Synchronised diabatic CZ with a square exchange pulse

LECTURER: Two electron spins sit in neighbouring dots of a silicon MOS device. I model them as two spins ½ with Zeeman energies B₁ and B₂ along a common z axis. During the pulse they also have an isotropic exchange energy J. With Pauli operators X, Y, Z the Hamiltonian is

H = (B₁Z₁ + B₂Z₂)/2 + (J/4)(X₁X₂ + Y₁Y₂ + Z₁Z₂ − 1).

I write B = (B₁ + B₂)/2 and D = B₁ − B₂, with D > 0 and J > 0. For equal Zeeman energies the singlet lies J below the unpolarised triplet, which fixes the meaning of J. The pulse is square: J jumps from zero to a constant value, stays there for a time t, and jumps back. The claim has two conditions:

J t = πħ and J = D/√(4n² − 1), with n = 1, 2, 3, …

Then the pulse is a CZ up to z-phases on the single spins and a global phase, and no spin exchange remains. At fixed D the fastest case is J = D/√3.

STUDENT: I object already. Exchange swaps ↑↓ with ↓↑. If J is comparable with D, the spins do swap, and a CZ must not swap anything.

LECTURER: They swap during the pulse, and they have to be back at its end. The first derivation follows the states and finds when they return.

FIRST DERIVATION: ENERGIES AND PHASES OF STATES

LECTURER: H commutes with Z₁ + Z₂, so it cannot connect states of different total z-spin. The state ↑↑ has energy +B and ↓↓ has energy −B, because the exchange term gives zero on both. In the basis ↑↓, ↓↑ the remaining block is

−J/2 + K, with K = ½ [[D, J], [J, −D]].

STUDENT: Where does the −J/2 come from?

LECTURER: On antiparallel spins Z₁Z₂ = −1, so (J/4)(Z₁Z₂ − 1) = −J/2. The term X₁X₂ + Y₁Y₂ turns ↑↓ into twice ↓↑ and back, which gives the off-diagonal element J/2. Squaring K gives K² = Ω²/4 with Ω = √(D² + J²). The two energies are therefore

E₊ = −J/2 + Ω/2 and E₋ = −J/2 − Ω/2,

and the projectors on their states are Π₊ = ½ + K/Ω and Π₋ = ½ − K/Ω. In this block the evolution is

exp(−iE₊t/ħ) Π₊ + exp(−iE₋t/ħ) Π₋.

Its off-diagonal element is ½(J/Ω)[exp(−iE₊t/ħ) − exp(−iE₋t/ħ)]. The squared modulus is the swap probability:

P(t) = (J²/Ω²) sin²(Ωt/2ħ).

STUDENT: So you wait until the sine vanishes.

LECTURER: Yes. Since J is not zero, P vanishes exactly when the two phase factors agree, which means

Ωt = 2πmħ, with m = 1, 2, 3, …

The projectors add up to the identity, so the whole block becomes one common factor: exp(−iE₊t/ħ) = (−1)ᵐ exp(iJt/2ħ). The evolution is now diagonal. In the order ↑↑, ↑↓, ↓↑, ↓↓ its entries are

u₁ = exp(−iBt/ħ), u₂ = u₃ = (−1)ᵐ exp(iJt/2ħ), u₄ = exp(iBt/ħ).

STUDENT: A diagonal matrix is not yet a CZ. And if you may adjust single-spin phases afterwards, can't you turn any diagonal matrix into a CZ?

LECTURER: No, and one number decides it: χ = u₁u₄/(u₂u₃). A z-phase on one spin is P(α) = diag(1, exp(iα)) in the order ↑, ↓. Phases α on spin 1 and β on spin 2 multiply the four entries by 1, exp(iβ), exp(iα) and exp(i(α + β)). These factors cancel in χ, and so does a global phase. For CZ = diag(1, 1, 1, −1) we have χ = −1. For our pulse χ = exp(−iJt/ħ). So we need

Jt = (2k + 1)πħ, with k = 0, 1, 2, …

Take k = 0 and write n for m. Dividing Ωt = 2πnħ by Jt = πħ gives Ω/J = 2n. Then D² + J² = 4n²J², and

J = D/√(4n² − 1).

STUDENT: You showed that χ has the right value. I still want to see the CZ itself.

LECTURER: Set φ = Bt/ħ + π/2 + nπ, so that exp(iφ) = (−1)ⁿ i exp(iBt/ħ). Then

U = exp(−iBt/ħ) · CZ · P(φ) ⊗ P(φ).

Check the entries. The first is exp(−iBt/ħ). The two middle ones are exp(−iBt/ħ) exp(iφ) = (−1)ⁿ i, which is u₂ at Jt = πħ. The last is −exp(−iBt/ħ) exp(2iφ) = exp(iBt/ħ), because exp(2iφ) = −exp(2iBt/ħ). All four agree, so a phase −φ on each spin leaves a CZ and a global phase.

STUDENT: You dropped k = 1 rather quickly. Perhaps a longer exchange phase allows a stronger J and a shorter pulse.

LECTURER: Then keep both integers. From D² = Ω² − J²,

(Dt)² = (Ωt)² − (Jt)² = π²ħ² [4m² − (2k + 1)²].

The bracket factors into [2(m − k) − 1][2(m + k) + 1]. Both factors are odd integers. The second is at least 3, and since D² > 0 the first is at least 1. The bracket is therefore at least 3, with equality only for m = 1 and k = 0. So at fixed D the shortest square pulse lasts t = √3 πħ/D and has J = D/√3.

STUDENT: So k = 1 never helps?

LECTURER: It does not beat n = 1, but it can beat n = 2. With m = 2 and k = 1 the bracket is 7, while for n = 2 and k = 0 it is 15. The price is a larger exchange, J = 3D/√7.

STUDENT: Now the numbers, please.

LECTURER: The model pair has D/h = 15 MHz. From t = πħ/J the family with k = 0 gives:

n = 1: J/h = 8.66 MHz, t = 57.7 ns
n = 2: J/h = 3.87 MHz, t = 129 ns
n = 3: J/h = 2.54 MHz, t = 197 ns

The pulse with m = 2 and k = 1 needs J/h = 17.0 MHz and lasts 88.2 ns, which lies between the first two times.

STUDENT: And in your chosen case, n = 2, how far do the spins swap on the way?

LECTURER: The largest value of P is J²/Ω² = 1/(4n²), which is 0.0625 here. The argument Ωt/2ħ runs from 0 to nπ, so the swap probability rises and falls n times. For n = 2 it peaks twice and ends at zero.

The pulse with m = 2 and k = 1 swaps the spins much further on the way than the pulses with n = 1 and n = 2, but all three bring them back. The plot shows P against time for an initial state ↑↓ at fixed D/h = 15 MHz, with J switched off at the end of each pulse. From there on P stays at zero.

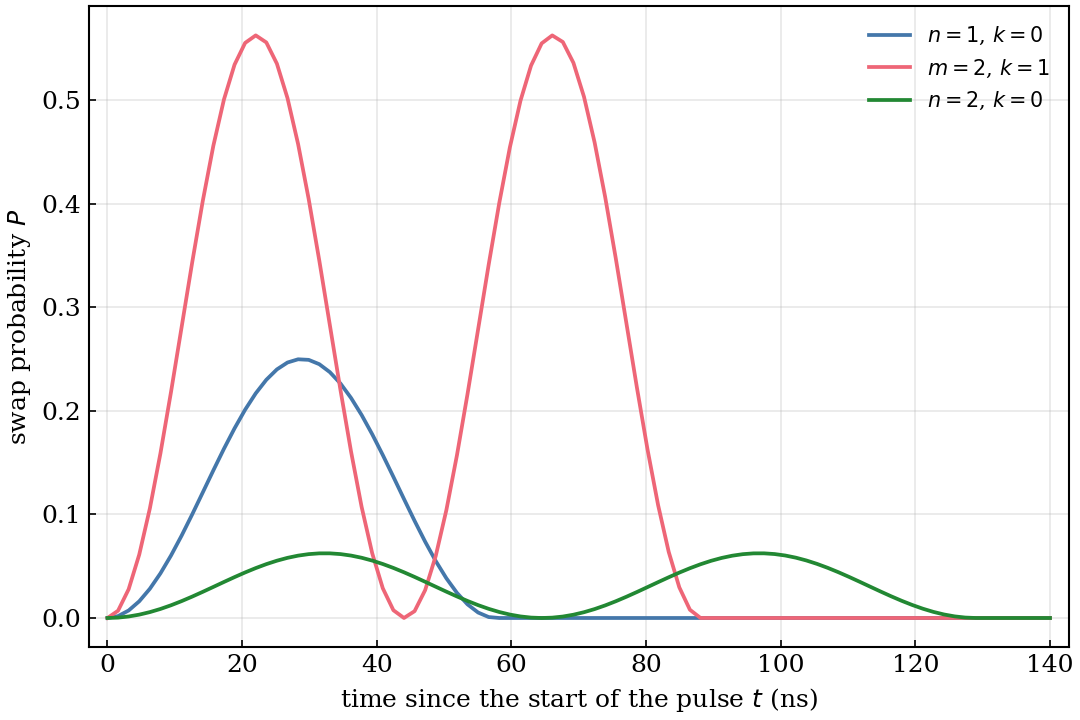

STUDENT: My generator prefers round values. I set J/h = 4 MHz and keep Jt = πħ. The exchange phase is then right, so is the gate right?

LECTURER: The phase condition holds, but the return condition fails. With Jt = πħ the final swap probability is

P = [J²/(D² + J²)] sin²[(π/2)√(1 + D²/J²)] = 0.00229.

Single-spin z-phases are diagonal and cannot remove an off-diagonal element. This error stays in the gate whatever phases you apply afterwards.

STUDENT: One more complaint. Your φ contains the mean Zeeman energy B. I describe each spin in a frame that rotates at its own frequency.

LECTURER: Let both frames coincide with the fixed frame when the pulse starts. Going to the frame of spin j subtracts Bⱼt/ħ from its phase. The mean cancels:

φ₁ = π/2 + nπ − Dt/2ħ and φ₂ = π/2 + nπ + Dt/2ħ, with Dt/ħ = π√(4n² − 1).

For n = 2 this gives φ₁ = 1.77 rad. After two full turns are removed, φ₂ = 1.37 rad. You undo these phases by applying −φ₁ and −φ₂.

SECOND DERIVATION: EQUATIONS OF MOTION FOR OPERATORS

STUDENT: Everything so far rests on one two-by-two block and its energies. I would like an argument that does not start from them.

LECTURER: Then we follow operators and leave the states alone. Let a₁ = |↑⟩⟨↓| act on spin 1 and a₂ likewise on spin 2. Define also b₁ = a₁Z₂ and b₂ = Z₁a₂. A CZ has a signature in these operators:

CZ† a₁ CZ = b₁, CZ† b₁ CZ = a₁, and the same for spin 2.

STUDENT: Why?

LECTURER: CZ does nothing when spin 1 is up and acts as Z₂ when spin 1 is down. The operator a₁ takes spin 1 from down to up, so it picks up one factor Z₂. A second application gives Z₂² = 1. An extra z-phase P(α) on spin 1 multiplies a₁ and b₁ by exp(iα).

Now we let H act. In the Heisenberg picture A(t) = U†AU obeys dA/dt = (i/ħ)[H, A](t). We need the commutators. From [Z₁, a₁] = 2a₁ the Zeeman part gives B₁a₁. For the exchange part, use X₁X₂ + Y₁Y₂ = 2(a₁a₂† + a₁†a₂). With [a₁†, a₁] = −Z₁ this yields

[H, a₁] = B₁a₁ + (J/2)(b₁ − b₂).

For b₁ we use a₂Z₂ = −a₂, Z₂a₂ = a₂ and a₁a₁† + a₁†a₁ = 1:

[H, b₁] = B₁b₁ + (J/2)(a₁ − a₂).

Interchanging the labels gives the commutators for spin 2. Four operators close among themselves.

STUDENT: Four coupled equations are worse than two.

LECTURER: Sums and differences split them. For s = +1 or s = −1 put p = a₁ + s b₁ and q = a₂ + s b₂. Then p = a₁(1 + sZ₂), which describes spin 1 with its partner up for s = +1 and down for s = −1. The commutators become

[H, p] = B₁p + (sJ/2)(p − q),
[H, q] = B₂q − (sJ/2)(p − q).

Take out the common phase: p(t) = exp[i(B + sJ/2)t/ħ] f(t) and q(t) = exp[i(B + sJ/2)t/ħ] g(t). With B₁ = B + D/2 and B₂ = B − D/2 we get

df/dt = (i/2ħ)(D f − sJ g),
dg/dt = (i/2ħ)(−sJ f − D g).

Differentiate the first equation again and insert both. The terms with g cancel, and

d²f/dt² = −[(D² + J²)/4ħ²] f.

This is a harmonic oscillation. With the initial values f = p and df/dt = (i/2ħ)(Dp − sJq), and with Ω = √(D² + J²), its solution is

f(t) = p cos(Ωt/2ħ) + (i/Ω)(Dp − sJq) sin(Ωt/2ħ).

STUDENT: The q in there means that the precession of spin 1 has leaked into spin 2.

LECTURER: And a CZ forbids that. Its signature sends a₁ + s b₁ to s(a₁ + s b₁) times a local phase, so p must return to itself up to a factor. Hence sin(Ωt/2ħ) = 0, or Ωt = 2πnħ. What remains is

p(t) = (−1)ⁿ exp[i(B + sJ/2)t/ħ] p.

The signature also demands that the factors for s = +1 and s = −1 have the ratio −1. This ratio is exp(iJt/ħ), so Jt is an odd multiple of πħ. With the smallest multiple, Jt = πħ, we have Ω/J = 2n and again J = D/√(4n² − 1).

STUDENT: That gives conditions on two operators. How do you know the full evolution is the gate?

LECTURER: Recover a₁ as half the sum of the two p's. At Jt = πħ their factors contain +i and −i, so

a₁(t) = (−1)ⁿ i exp(iBt/ħ) b₁ = exp(iφ) b₁,

with φ = Bt/ħ + π/2 + nπ. Interchanging the spins changes the sign of D, which does not enter this result, so a₂(t) = exp(iφ) b₂.

Let G = CZ · P(φ) ⊗ P(φ). By the signature, G†a₁G = exp(iφ) b₁ and G†a₂G = exp(iφ) b₂. So U†aU = G†aG for both operators, which rearranges to a(UG†) = (UG†)a. Since UG† is unitary, it commutes with the adjoints a₁† and a₂† as well. For each spin a, a†, aa† and a†a are the four matrix units, and their products over the two spins span all operators on the pair. A matrix that commutes with all of them is a number. Hence U equals G up to a global phase, with the same φ as before.

STUDENT: And the speed limit?

LECTURER: Both conditions came out in their general form, Ωt an even and Jt an odd multiple of πħ. The factoring argument applies to them unchanged.

WHAT EACH ROUTE ASSUMES

STUDENT: Then tell me what I have to believe for each.

LECTURER: Both use the same model:

1. Two spins ½ that form a closed system.
2. Zeeman terms along one common axis, and isotropic exchange.
3. D and J constant and positive during the pulse, with instantaneous edges.

While J = 0, before and after the pulse, H contains Z₁ and Z₂ alone, so waiting adds local z-phases.

The first route writes the evolution with fixed stationary states. Conservation of Z₁ + Z₂ supplies the blocks, and constancy of H supplies the projectors.

STUDENT: What breaks if J varies during the pulse?

LECTURER: The blocks survive. But the commutator of K at two times is proportional to D(t)J(t′) − J(t)D(t′). For constant D and changing J this is not zero, so one fixed pair of projectors no longer serves.

The second route uses no stationary states. It needs the closed set of four operators and the fact that the matrix units span all operators on the pair. The commutators hold at each instant even for a varying J. Constancy enters first in the common phase, where a varying J would require the time integral of J in place of Jt. It enters again at the second derivative, where a changing J would then add the term −(is/2ħ)(dJ/dt) g.

STUDENT: So my objection at the start was half right. The spins do swap.

LECTURER: They do, and the two conditions make the return coincide with the phase. For D/h = 15 MHz and n = 2, both are met by J/h = 3.87 MHz held for 129 ns.